# Threshold variability from two grain orientations

## Statement

A metal gate consists of columnar grains of equal area $A_g$. Each grain is independently (110) with probability $p$ or (100) with probability $1-p$. The work functions differ by $\Delta\Phi=|\Phi_{110}-\Phi_{100}|$, an energy, and $q>0$ is the elementary charge. The threshold voltage $V_t$ is taken as the area average of the local threshold, which shifts by the local work function divided by $q$. All other device parameters are fixed.

If the gate area $A$ contains a whole number $N=A/A_g$ of complete grains, the standard deviation of $V_t$ is

$$\sigma_{V_t}=\frac{\Delta\Phi}{q}\sqrt{p(1-p)\frac{A_g}{A}} .$$

If the gate edges may cut grains, a geometry is needed. Take square grains of side $g$, so $A_g=g^2$, and a gate of sides $L$ and $W$ parallel to the grain edges. Its position relative to the grain lattice is uniformly random, independently along the two axes. Then

$$\sigma_{V_t}=\sigma_1\sqrt{f(L/g)\,f(W/g)},\qquad \sigma_1=\frac{\Delta\Phi}{q}\sqrt{p(1-p)},$$

$$f(u)=\begin{cases}1-\dfrac{u}{3}, & 0<u\le 1,\\ \dfrac1u-\dfrac{1}{3u^2}, & u\ge 1.\end{cases}$$

## Dimensional analysis

The quantities $\sigma_{V_t},\Delta\Phi,q,g,L,W$ involve three independent dimensions: energy, charge and length. They form three dimensionless groups, and $p$ is a fourth:

$$\frac{q\,\sigma_{V_t}}{\Delta\Phi}=F\!\left(p,\frac Lg,\frac Wg\right).$$

The model contains no second energy, so $\sigma_{V_t}$ is proportional to $\Delta\Phi$ at every value of $\Delta\Phi$, without a crossover.

## Regimes and crossovers

| Regime | Leading $\sigma_{V_t}/\sigma_1$ | Factor with first corrections |
|---|---|---|
| $L,W\gg g$ | $g/\sqrt{LW}$ | $1-g/(6L)-g/(6W)$ |
| $W\ll g\ll L$ | $\sqrt{g/L}$ | $1-g/(6L)-W/(6g)$ |
| $L,W\ll g$ | $1$ | $1-L/(6g)-W/(6g)$ |

The first row reproduces the $\sqrt{A_g/A}$ law. In the second row the leading term depends on $L$ but not on $W$, so area alone no longer fixes the variability. In the third row the leading term is that of a single grain.

The leading forms of $f$, namely $1$ and $1/u$, meet at $u=1$. The crossovers therefore lie at $L=g$ and $W=g$. For a square gate with $L=g$, $\sigma_{V_t}=2\sigma_1/3$.

The full result for a square gate, $W=L$, is compared with the leading terms $1$ and $g/L$, all in units of $\sigma_1$. The full curve lies below the leading terms on both sides; their ratio departs most from 1 at the crossover $L=g$ and approaches 1 away from it.

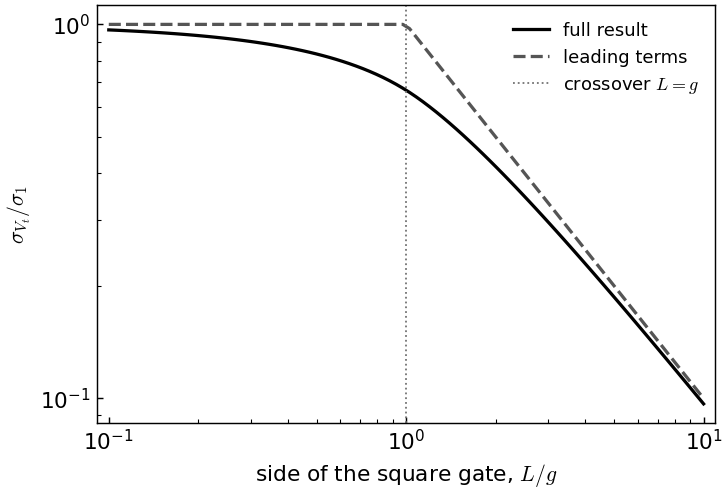

The composition enters through $\sqrt{p(1-p)}$:

- For $p\ll1$ it is $\sqrt p\,(1-p/2+\dots)$; replacing $p$ by $1-p$ gives the other end.
- For $p=1/2+\delta$ with $|\delta|\ll1$ it is $1/2-\delta^2+\dots$.
- The leading forms $\sqrt p$ and $1/2$ meet at $p=1/4$; the mirror crossover is at $p=3/4$.

## Numbers for a model Mo gate

The assumed parameters are $\Delta\Phi=$ 0.3 eV, $p=$ 0.6 and $g=$ 10 nm. The voltages below are results of this model, not measured properties of Mo. The single-grain limit is $\sigma_1=$ 147 mV.

| Gate $W\times L$ | Leading term (mV) | Full $\sigma_{V_t}$ (mV) |
|---|---|---|
| 5 nm × 5 nm | 147 | 122 |
| 5 nm × 50 nm | 65.7 | 58.0 |
| 50 nm × 50 nm | 29.4 | 27.4 |

For a square gate and a target $\sigma_{V_t}=r\sigma_1$ with $0<r\le2/3$, the required side is

$$\frac Lg=\frac{1+\sqrt{1-4r/3}}{2r}=\frac1r-\frac13+O(r).$$

A target of 20 mV requires $L=$ 70.0 nm in the model.

## Proof

**Whole grains.** Let $\xi_i=1$ for a (110) grain and $0$ for a (100) grain. Each $\xi_i$ has variance $p-p^2=p(1-p)$. Independence gives the mean of $N$ such variables the variance $p(1-p)/N$. Multiplication by $(\Delta\Phi/q)^2$ and a square root give the first result.

**Cut grains.** Let $\xi(\mathbf r)$ be the same indicator at point $\mathbf r$. Two points in one grain have covariance $p(1-p)$; two points in different grains have covariance zero. Points separated by $(x,y)$ share a grain with probability $\Lambda(x/g)\Lambda(y/g)$, where $\Lambda(t)=\max(0,1-|t|)$. Averaging the covariance over all pairs of points in the gate gives a product of two factors, each of the form

$$f(u)=\int_0^1\!\!\int_0^1\Lambda\big(u(s-t)\big)\,ds\,dt=2\int_0^1(1-s)\,\Lambda(us)\,ds .$$

The last step uses the density $2(1-s)$ of the distance $s$ between two uniform points on a unit interval.

For $u\le1$, $\Lambda(us)=1-us$ throughout, and

$$f=2\left[\frac12-u\left(\frac12-\frac13\right)\right]=1-\frac u3 .$$

For $u\ge1$ the integrand vanishes beyond $s=1/u$, and

$$f=2\left[\frac1u-\frac{1+u}{2u^2}+\frac{1}{3u^2}\right]=\frac1u-\frac1{3u^2}.$$

**Corrections.** Write $f=(1/u)[1-1/(3u)]$ for $u\ge1$. Expanding the square roots with $\sqrt{1-\epsilon}=1-\epsilon/2+\dots$ gives every correction in the regime table and the one at small $p$. Near $p=1/2$, $\sqrt{p(1-p)}=\sqrt{1/4-\delta^2}=1/2-\delta^2+\dots$.

**Required side.** For a square gate $\sigma_{V_t}/\sigma_1=f(u)$ with $u=L/g$. Since $r\le2/3=f(1)$ and $f$ decreases, $u\ge1$. Setting $f(u)=r$ gives $ru^2-u+1/3=0$, whose larger root is the stated one: the roots sum to $1/r$, and the larger is at least $1/(2r)\ge3/4$ and equals $1$ at $r=2/3$. The smaller root, $2/[3(1+\sqrt{1-4r/3})]$, is at most $1/2$ and is excluded.